Specular transmission loss from unresolved haze

Haze is a deposit of small crystals on a photomask. Opaque crystals take light out of the undiffracted, or specular, beam in two ways. They stop the light that falls on them, and they give the transmitted field a fine structure that diffracts light into other directions. We calculate both losses for crystals that cover a fraction f of a clear area, then find how much of the diffracted light the projection lens collects, and so obtain the mean intensity of the image.

1. Premises and conventions

Positions r, displacements s and spatial frequencies ν are two-dimensional vectors in the plane of the mask. Fourier transforms are taken with the kernel exp(−2πi ν·r) and inverted with exp(+2πi ν·r). Angle brackets ⟨ ⟩ denote the average over all random arrangements of the crystals. J₀ and J₁ are Bessel functions of the first kind.

(a) Field. The light is a monochromatic scalar field U of wavelength λ, and intensity means |U|². The space behind the mask has refractive index 1. A component exp(2πi ν·r) with |ν| < 1/λ travels at an angle θ to the normal given by sin θ = λ|ν|. A component with |ν| > 1/λ is evanescent.

(b) Thin mask. The field just behind the mask is the incident field multiplied by a transmission function that does not depend on the direction of incidence:

U_out(r) = t(r) U_in(r).   (1)

(c) Opaque crystals on a clear ground. The function t equals 0 at points covered by a crystal and 1 elsewhere. Light that falls on a covered point is called blocked, whether it is absorbed or reflected. The clear area is treated as unbounded.

(d) Random placement. Each crystal covers a disc of radius a and area A = πa². The centres form a Poisson process with n centres per unit area, so that a region of area B contains no centre with probability exp(−nB). Discs may overlap, and a point covered several times is counted once in the coverage.

(e) Lens. The lens has reduction ratio M and numerical aperture NA on the wafer side, so its numerical aperture on the mask side is NA/M, which is less than 1. It multiplies each plane-wave component by a pupil function P(ν) that has modulus 1 for |ν| ≤ ν_c and vanishes outside this circle. The phase of P is arbitrary and may contain defocus and aberrations. Image coordinates are referred to the mask, and image intensities are normalised so that a clean clear area gives 1. The cutoff frequency and the reduced crystal size are

ν_c = NA/(Mλ),   β = 2πaν_c.   (2)

The crystals are called unresolved when β ≪ 1.

(f) Illumination. The incident light consists of mutually incoherent plane waves U_in = exp(2πi ν₀·r) of total intensity 1. Their frequencies ν₀ fill the disc |ν₀| ≤ σν_c uniformly, with σ < 1. Every incident direction therefore lies inside the pupil.

2. The balance of light behind the mask

The division of the light into undiffracted, diffracted and blocked parts follows from premises (a) to (c), whatever the shapes and positions of the crystals. Take a square window of side ℓ and area G = ℓ² in the clear area, and in this section let f be the covered fraction of that window. Inside the window, expand t in a Fourier series:

t(r) = Σ t_m exp(2πi m·r/ℓ),   t_m = (1/G) ∫_G t(r) exp(−2πi m·r/ℓ) d²r,   (3)

where m runs over all pairs of integers. By Eq. (1), an incident wave of frequency ν₀ turns the term m into a wave of frequency ν₀ + m/ℓ and amplitude t_m. The term m = 0 keeps the frequency of the incident wave and is the specular wave. All other terms are called diffracted.

The specular amplitude t₀ is the average of t over the window. Since t is 1 on the area (1 − f)G and 0 on the rest, t₀ = 1 − f. The specular intensity is the square of this amplitude:

I_s = |t₀|² = (1 − f)².   (4)

The intensity of all the terms together follows from Parseval's theorem. A function that takes the values 0 and 1 equals its own square, and so

Σ |t_m|² = (1/G) ∫_G t² d²r = (1/G) ∫_G t d²r = 1 − f.   (5)

The same number 1 − f is thus the mean amplitude and the mean intensity behind the mask. The difference between Eqs. (5) and (4) is the diffracted intensity:

I_d = (1 − f) − (1 − f)² = f(1 − f).   (6)

This is a sum of squared amplitudes in the plane just behind the mask. It includes every term with m ≠ 0, whether the wave travels or is evanescent, and the word diffracted has this meaning throughout.

The incident intensity is uniform, so the blocked part is I_b = f. The three parts add up to the incident intensity:

I_s + I_d + I_b = (1 − f)² + f(1 − f) + f = 1.   (7)

The loss from the specular beam is therefore

1 − I_s = 2f − f² = f + f(1 − f).   (8)

The blocked light makes up the share 1/(2 − f) of this loss and the diffracted light the share (1 − f)/(2 − f). As f → 0 the loss tends to 2f and both shares tend to 1/2.

The factor of two can be traced to interference. Write t = 1 − b, where b is 1 on the crystals and 0 elsewhere. The transmitted field is then the undisturbed wave U_in plus a scattered wave −bU_in. The scattered wave has the amplitude −f in the specular direction, where it adds coherently to the undisturbed wave and gives the intensity 1 − 2f + f². The term −2f is the cross term between the two waves. Because b² = b, the scattered wave has the total intensity f, equal to the blocked intensity. Of this total, f² lies in the specular direction, and the remainder f − f² is the diffracted intensity of Eq. (6).

3. Statistics of the random deposit

Equation (6) gives the amount of diffracted light. Its distribution over frequency, which decides how much enters the lens, depends on the size and arrangement of the crystals. We now use premise (d).

A point is clear if no centre lies within a distance a of it, that is, if a region of area A is empty. The mean transmission is the probability of this event:

⟨t⟩ = exp(−μ) = 1 − f,   μ = nA = −ln(1 − f).   (9)

From here on f is the probability that a point is covered. Section 4 shows that the covered fraction of a large window converges to it in the mean square. Combining Eqs. (4) and (9) gives I_s = exp(−2μ) with μ = nA, so each crystal attenuates the specular beam with an extinction cross-section of twice its geometrical area A.

Next consider two points separated by s. The product t(r)t(r + s) is 1 if both are clear and 0 otherwise. Both are clear if no centre lies in the union of the two discs of radius a drawn about them. This union has the area 2πa² − O(s), where O(s) is the area common to the two discs.

For |s| ≤ 2a the common region consists of two equal circular segments, each cut off by a chord at the distance |s|/2 from the centre of its disc. Put u = |s|/(2a) and measure distance along the line of centres in units of a. Summing the chords of both segments gives O = 4a² ∫ᵤ¹ √(1 − w²) dw, or

O(s) = A Ω(u),   Ω(u) = (2/π)[arccos u − u√(1 − u²)].   (10)

For u > 1 the discs do not meet and Ω = 0. The function Ω falls from 1 at u = 0 to 0 at u = 1, with the derivative −(4/π)√(1 − u²). Two of its moments will be needed. Integration by parts, in which the boundary terms vanish, gives

∫₀¹ Ω u du = (2/π) ∫₀¹ u²√(1 − u²) du = 1/8,
∫₀¹ Ω u³ du = (1/π) ∫₀¹ u⁴√(1 − u²) du = 1/32.   (11)

The probability that both points are clear is

⟨t(r)t(r + s)⟩ = exp[−n(2πa² − O)] = (1 − f)² exp(μΩ).

Separate the transmission into its mean and a fluctuation, t = (1 − f) + q, with ⟨q⟩ = 0. The covariance C(s) = ⟨q(r)q(r + s)⟩ is the two-point average less the square of the mean, namely (1 − f)²[exp(μΩ) − 1]. Equation (9) gives exp(μ) − 1 = f/(1 − f), so the covariance can be written

C(s) = f(1 − f) γ(u),   γ(u) = [exp(μΩ(u)) − 1]/[exp(μ) − 1].   (12)

The normalised covariance γ equals 1 at zero separation and vanishes for separations greater than one crystal diameter.

The exponential function is convex. On the interval 0 ≤ Ω ≤ 1 the curve exp(μΩ) − 1 therefore lies above its tangent at the origin, μΩ, and below its chord, [exp(μ) − 1]Ω. Dividing by exp(μ) − 1 gives

[μ(1 − f)/f] Ω ≤ γ ≤ Ω.   (13)

In particular C is nowhere negative. As f → 0 the factor in square brackets tends to 1, so γ tends to Ω.

4. The spectrum of the diffracted light

Let Q(ν) be the Fourier transform of the fluctuation over the window, Q(ν) = ∫_G q(r) exp(−2πi ν·r) d²r. Its squared modulus is a double integral over two points r and r′, and averaging replaces q(r)q(r′) by C(r − r′). Change variables to s = r − r′ and r′. At fixed s, the integral over r′ gives the area that the window shares with a copy of itself shifted by s. For a window wider than a crystal, ℓ > 2a, this area is G g(s), with g(s) = (1 − |s_x|/ℓ)(1 − |s_y|/ℓ) wherever C is nonzero. Hence

⟨|Q(ν)|²⟩/G = ∫ C(s) g(s) exp(−2πi ν·s) d²s.   (14)

The constant part of t contributes nothing to the coefficients with m ≠ 0, for which t_m = Q(m/ℓ)/G. The frequencies m/ℓ form a square grid with G points per unit area of the frequency plane. The mean diffracted intensity per unit area of that plane is therefore G⟨|t_m|²⟩, which is the left side of Eq. (14). As ℓ → ∞, g tends to 1 over the whole range of C, and this density tends to

W(ν) = ∫ C(s) exp(−2πi ν·s) d²s.   (15)

Here ν is measured from the frequency ν₀ of the incident wave. W is a limit of mean squares and cannot be negative. Inverting the transform at s = 0 gives its integral:

∫ W(ν) d²ν = C(0) = f(1 − f).   (16)

The random deposit thus spreads the intensity of Eq. (6) into a continuous halo around the specular direction.

Since C ≥ 0 and the exponential in Eq. (15) has modulus 1, the halo is brightest at its centre: W(ν) ≤ W(0). To find the central value, use polar coordinates with the radial variable u = |s|/(2a). After the angular integration the element of area becomes 8πa²u du = 8Au du, and

W(0) = κ f(1 − f) A,   κ = 8 ∫₀¹ γ(u) u du.   (17)

Inserting the bounds in Eq. (13) and the first moment in Eq. (11) gives

μ(1 − f)/f ≤ κ ≤ 1.   (18)

The product κA is the area over which the transmission is correlated. It is at most the area of one crystal and tends to that area at low coverage.

We can now connect the averages with a single mask. The specular amplitude of one window differs from 1 − f by Q(0)/G. Setting ν = 0 in Eq. (14), and using C ≥ 0 and g ≤ 1, gives

⟨[t₀ − (1 − f)]²⟩ ≤ W(0)/G ≤ f(1 − f) A/G.   (19)

The covered fraction of the window is 1 − t₀, so it has the same variance. For G ≫ A, both the coverage and the specular amplitude of an individual window are close to their means, and Eq. (4) holds with the f of Eq. (9).

5. The mean intensity of the image

Consider one incident wave, of frequency ν₀. Behind the mask the field is

(1 − f) exp(2πi ν₀·r) + q(r) exp(2πi ν₀·r).

The lens acts linearly, so the two terms can be imaged separately. The first is a plane wave and becomes

V_s(r) = (1 − f) P(ν₀) exp(2πi ν₀·r).

By premise (f), |P(ν₀)| = 1, so that |V_s|² = (1 − f)². The second term is convolved with the amplitude spread function h, the inverse Fourier transform of P:

V_d(r) = ∫ h(r − r′) q(r′) exp(2πi ν₀·r′) d²r′.

The image intensity is |V_s + V_d|². Its cross term is linear in q and averages to zero, because V_s is the same for every arrangement and ⟨q⟩ = 0. The mean of the remaining term is

⟨|V_d|²⟩ = ∫∫ h(r − r′) h*(r − r″) C(r′ − r″) exp[2πi ν₀·(r′ − r″)] d²r′ d²r″,

where the asterisk denotes the complex conjugate. Write C as the inverse transform of W. At each ν the double integral then separates into the factor

∫ h(r − r′) exp[2πi (ν + ν₀)·r′] d²r′ = P(ν + ν₀) exp[2πi (ν + ν₀)·r]

and its complex conjugate. The phase factors cancel in the product, and the collected diffracted intensity is

D(ν₀) = ⟨|V_d|²⟩ = ∫ W(ν) |P(ν + ν₀)|² d²ν.   (20)

This is the part of the halo that falls inside the pupil. It is independent of the position r. It contains P through its modulus, so it is also independent of defocus and aberrations.

The incident waves are mutually incoherent, and their image intensities add. Each gives the same specular term, while D has to be averaged over the source. Writing that average as ηf(1 − f), we obtain

⟨I⟩ = (1 − f)² + η f(1 − f),   (21)

with

η = [1/(f(1 − f))] [1/(πσ²ν_c²)] ∫ D(ν₀) d²ν₀,   (22)

where the integral extends over the source disc. The number η is the collected fraction of the diffracted light. Since W ≥ 0 and |P|² ≤ 1, Eq. (16) shows that 0 ≤ η ≤ 1. The mean image intensity therefore lies between the specular intensity (1 − f)² and the total transmitted intensity 1 − f. Evanescent components lie outside the pupil, because ν_c < 1/λ, and contribute nothing to Eq. (21).

6. The collected fraction

Equation (22) can be reduced to a single integral. We need the average of exp(2πi ν·s) over a disc |ν| ≤ ρ. The angular average is J₀(2π|ν||s|), and the radial integral follows from the identity d[xJ₁(x)]/dx = xJ₀(x). The result is

(1/(πρ²)) ∫ exp(2πi ν·s) d²ν = Λ(2πρ|s|),   Λ(x) = (2/x) J₁(x),   (23)

with Λ(0) = 1. Insert Eq. (15) into Eq. (20) and integrate first over ν + ν₀, which ranges over the pupil. Equation (23) with ρ = ν_c gives

D(ν₀) = πν_c² ∫ C(s) Λ(2πν_c|s|) exp(2πi ν₀·s) d²s.

The average over the source is a second application of Eq. (23), with ρ = σν_c, and replaces the last exponential by Λ(2πσν_c|s|). Now change to the variable u = |s|/(2a). The arguments of the two functions become 2βu and 2σβu, and the prefactor becomes πν_c² × 8πa² = 2β². With Eq. (12),

η = 2β² ∫₀¹ γ(u) Λ(2βu) Λ(2σβu) u du.   (24)

The collected fraction is a function of the three pure numbers β, σ and f.

To bound it, return to Eq. (23). It says that Λ(x) is the average of cos(xξ), where ξ is one Cartesian coordinate of a point spread uniformly over the unit disc. This coordinate has mean 0 and mean square 1/4. For two independent points with coordinates ξ and ξ′, the average of cos(xξ + yξ′) is Λ(x)Λ(y), because the sine terms in the addition formula average to zero. The inequality 1 − z²/2 ≤ cos z ≤ 1 then gives

1 − (x² + y²)/8 ≤ Λ(x)Λ(y) ≤ 1.

In Eq. (24) the left side becomes 1 − (1 + σ²)β²u²/2. The constant term yields κβ²/4 by Eq. (17). In the term with u², we use γ ≤ Ω and the second moment in Eq. (11). Thus

κβ²/4 − (1 + σ²)β⁴/32 ≤ η ≤ κβ²/4 ≤ β²/4.   (25)

For unresolved crystals η approaches κβ²/4, with an error no larger than (1 + σ²)β⁴/32. The last bound, β²/4 = A πν_c², is the area of a crystal multiplied by the area of the pupil in the frequency plane. It holds for every coverage and every σ allowed by the premises. If the same coverage is divided among smaller crystals, the diffracted intensity stays at f(1 − f), while the collected part goes to zero as a².

The same bound limits the graininess of the image. From Eq. (20) and W(ν) ≤ W(0), each incident wave has D(ν₀) ≤ πν_c²W(0) ≤ f(1 − f)β²/4. The root-mean-square fluctuation of its image amplitude, divided by the specular amplitude, is therefore at most (β/2)√[f/(1 − f)]. As β → 0 the haze acts on the image as a uniform attenuation.

At low coverage and normal incidence, f → 0 and σ → 0, the collected fraction has a closed form for all β. In this limit γ = Ω = O/A. The overlap area O is the autocorrelation of a disc, so its Fourier transform is the square of the transform of the disc, A²Λ²(2πa|ν|). It follows that W/[f(1 − f)] tends to AΛ²(2πa|ν|). Integrate this over the pupil with x = 2πa|ν|, for which A d²ν becomes x dx/2:

η = ∫₀^β (2/x) J₁²(x) dx = 1 − J₀²(β) − J₁²(β).   (26)

The last step uses d(J₀² + J₁²)/dx = −(2/x) J₁², which follows from J₀′ = −J₁ and J₁′ = J₀ − J₁/x. The expansion of Eq. (26) begins with β²/4 − β⁴/32, in agreement with Eq. (25) at κ = 1 and σ = 0. For β → ∞ it tends to 1, so that crystals large enough to be well resolved send their diffracted light through the lens.

7. The loss of image intensity

Let Δ = 1 − ⟨I⟩ be the mean loss of intensity in the image of the clear area. Equation (21) gives

Δ = f + (1 − η) f(1 − f) = 2f − f² − η f(1 − f).   (27)

In the first form, the term f is the blocked light and the other term is the diffracted light that misses the pupil. For η → 1 the loss reduces to the covered fraction f. For η → 0 it is the full specular loss of Eq. (8).

The second form shows how far the loss falls short of 2f. With η ≤ β²/4 from Eq. (25),

0 ≤ 2f − Δ ≤ f (f + β²/4).   (28)

Under premises (a) to (f), then, opaque haze reduces the undiffracted intensity to (1 − f)² at any coverage. When the crystals are unresolved, β ≪ 1, this is also the mean image intensity, to within f(1 − f)β²/4. When in addition f ≪ 1, the loss is 2f with a relative error of at most f/2 + β²/8. In this limit half of the loss is blocked by the crystals and half is diffracted outside the pupil.

The dose at the wafer is intensity multiplied by exposure time. Restoring the mean dose in the clear area to its clean value therefore requires an exposure longer by the factor 1/⟨I⟩, which for unresolved haze approaches 1/(1 − f)².

8. Illustration: a chromium-bearing residue

A chromium-bearing residue covers the fraction f = 0.1 of a clear area that is exposed at λ = 365 nm. We represent it by a model deposit of discs, assumed fully opaque at this wavelength, with an assumed radius a = 200 nm. For the optics we assume NA = 0.6, M = 5 and σ = 0.6. The numbers that follow belong to this model, with the thin-mask premise (b).

Each disc has the area A = 0.126 μm². Equation (9) gives μ = 0.1054 and a density n = 0.838 μm⁻². By Eq. (19), the coverage of a square window of side 100 μm has a standard deviation of at most 0.0011.

The numerical aperture on the mask side is 0.12. The period corresponding to the cutoff frequency is 1/ν_c = 3.04 μm, to be compared with a crystal diameter of 0.40 μm, and Eq. (2) gives β = 0.413. Numerical integration of Eq. (17) gives κ = 0.972. The bounds in Eq. (25) then place the collected fraction between 0.04022 and 0.04146, and the integral in Eq. (24) gives

η = 0.04029.

The lens collects less than a twentieth of the diffracted light. The incident intensity divides as follows.

Undiffracted, (1 − f)²: 0.8100
Diffracted and collected, ηf(1 − f): 0.0036
Diffracted outside the pupil, (1 − η)f(1 − f): 0.0864
Blocked, f: 0.1000

The part of the diffracted intensity that belongs to travelling waves at normal incidence follows from Eq. (24) on setting σ = 0 and replacing ν_c by 1/λ, so that β becomes 2πa/λ = 3.44. This part is 82 percent. The rest is evanescent and is included in the third entry of the list.

The specular loss is 2f − f² = 0.1900. The collected halo returns 0.0036 to the image, which has the mean intensity ⟨I⟩ = 0.8136 and the loss Δ = 0.1864. Of this loss, 53.7 percent is blocked and 46.3 percent is diffracted outside the pupil. The estimate 2f = 0.20 exceeds Δ by 0.0136, within the bound of 0.0143 set by Eq. (28).

The mean loss Δ is plotted against the reduced crystal size β at f = 0.1 and σ = 0.6, with η from Eq. (24), together with the specular loss 2f − f² and the lower bound obtained by setting η equal to the smaller of β²/4 and 1. Unresolved crystals, such as those of the model deposit at β = 0.413, cause nearly the full specular loss of 0.19. As the crystals grow at fixed coverage, the lens collects more of the halo and the loss falls towards the blocked fraction f.

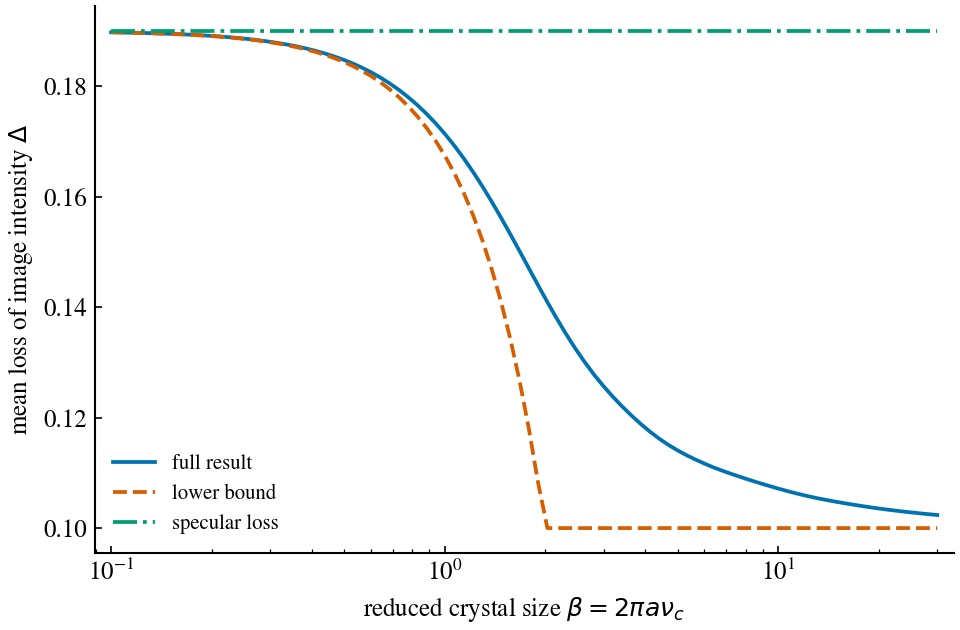

The blocked light alone would call for an exposure longer by 11.1 percent, and the specular formula (1 − f)² calls for 23.5 percent. With the collected halo included, the mean dose in the clear area is restored by an exposure longer by 22.9 percent.